# Paired fraction at fixed dopant and vacancy totals

## Statement

A phosphorus E-centre in silicon is a substitutional phosphorus atom with a vacancy on one of its four nearest-neighbour sites. Let $A$ be the total concentration of phosphorus and $V$ the total concentration of vacancies, each counted whether paired or free. Let $N_s$ be the density of lattice sites and $E_b>0$ the energy released when a free vacancy joins a free phosphorus atom. In equilibrium the pair concentration is

$$P=\frac{S-\sqrt{S^2-4AV}}{2},\qquad S=A+V+\frac1K,\qquad K=\frac{4}{N_s}\,e^{E_b/k_BT}.$$

The paired fraction is $P/A$ for the dopants and $P/V$ for the vacancies.

The premises are:

- $A$ and $V$ are positive, fixed and small compared with $N_s$.
- Phosphorus and vacancies form no other complexes.
- Pairing and dissociation have reached equilibrium.
- One binding energy describes every pair, and pairing changes no entropy other than that of placement.

**Model setting.** Electron-irradiated silicon is held at $T=$ 373 K with $A=$ 10¹⁶ cm⁻³ and $V=$ 2 × 10¹⁵ cm⁻³. The model takes an assumed site density $N_s=$ 5 × 10²² cm⁻³ and an assumed binding energy $E_b=$ 1.0 eV. These give $K=$ 2.60 × 10⁻⁹ cm³ and $1/K=$ 3.85 × 10⁸ cm⁻³.

## A wrong attempt

**This attempt is wrong, and so is its answer.**

1. The free concentrations are $A-P$ and $V-P$, so mass action reads $P=K(A-P)(V-P)$.
2. Division by $K$ and collection of terms give $P^2-SP+AV=0$.
3. A concentration is positive, so the root with the plus sign is taken:

$$P_+=\frac{S+\sqrt{S^2-4AV}}{2}\qquad\text{(wrong)}.$$

In the model setting this yields $P_+=$ 1.00 × 10¹⁶ cm⁻³.

## The symptom

Each pair contains one vacancy, so $P$ cannot exceed $V$. Yet the attempt claims 5.00 pairs per available vacancy. The free vacancy concentration it implies is $V-P_+=$ −8.00 × 10¹⁵ cm⁻³, which is negative.

## The faulty line

Line 3 is at fault. The two roots have the sum $S>0$ and the product $AV>0$. Both are therefore positive, and positivity does not select between them. The condition that selects is $0\le P\le\min(A,V)$, which keeps both free concentrations non-negative.

Substituting $P_+$ back into mass action does not expose the slip. Both $A-P_+$ and $V-P_+$ are negative, so their product is positive and the equation is satisfied.

## Proof

**Mass action.** Write $a=A-P$ and $v=V-P$ for the free concentrations. In the dilute limit a free atom or a free vacancy has $N_s$ placements per unit volume. A pair has $4N_s$, because each dopant site allows four orientations. With Stirling's formula for the factorials of identical species, the free energy per unit volume, with the energy set to zero when all partners are separated, is

$$F=-PE_b-k_BT\left[a\ln\frac{N_s}{a}+a+v\ln\frac{N_s}{v}+v+P\ln\frac{4N_s}{P}+P\right].$$

At fixed $A$ and $V$, both $a$ and $v$ fall by one unit as $P$ rises by one unit. Hence

$$\frac{dF}{dP}=-E_b+k_BT\ln\frac{N_sP}{4(A-P)(V-P)},$$

$$\frac{d^2F}{dP^2}=k_BT\left(\frac1a+\frac1v+\frac1P\right)>0.$$

The stationary point is a minimum. Setting the first derivative to zero gives

$$P=\frac{4}{N_s}e^{E_b/k_BT}(A-P)(V-P)=K(A-P)(V-P).$$

**Quadratic.** Rearrangement gives $Q(P)=0$ with $Q(P)=P^2-SP+AV$. Its discriminant is

$$S^2-4AV=(A-V)^2+\frac{2(A+V)}{K}+\frac1{K^2}>0,$$

so there are two distinct real roots.

**Choice of root.** Evaluate $Q$ at three points:

$$Q(0)=AV>0,\qquad Q(V)=-\frac VK<0,\qquad Q(A)=-\frac AK<0.$$

$Q$ is an upward parabola, negative between its roots. Both $A$ and $V$ therefore lie between the roots. The smaller root lies between 0 and $\min(A,V)$, while the larger exceeds $\max(A,V)$. The admissible root is the one with the minus sign, which proves the statement.

Temperature is varied in the plot of both roots, with $A=$ 10¹⁶ cm⁻³, $V=$ 2 × 10¹⁵ cm⁻³, $N_s=$ 5 × 10²² cm⁻³ and $E_b=$ 1.0 eV held fixed. The totals $A$ and $V$ lie between the roots throughout. On heating, the correct root falls away below $V$ as pairs dissociate, while the wrong root climbs above $A$.

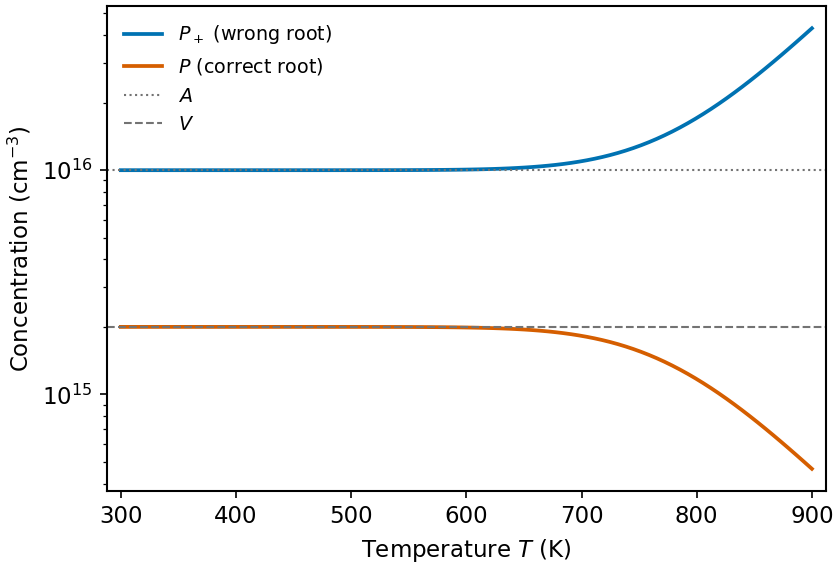

## Size of the error

In the model setting the correct root is $P=$ 2.00 × 10¹⁵ cm⁻³. The paired dopant fraction is $P/A=$ 0.200. Mass action gives the free vacancy concentration as

$$v=\frac{P}{K(A-P)},$$

which is 9.62 × 10⁷ cm⁻³.

The wrong root exceeds the correct one by

$$P_+-P=\sqrt{S^2-4AV},$$

which is 8.00 × 10¹⁵ cm⁻³. The slip multiplies the pair concentration by 5.00.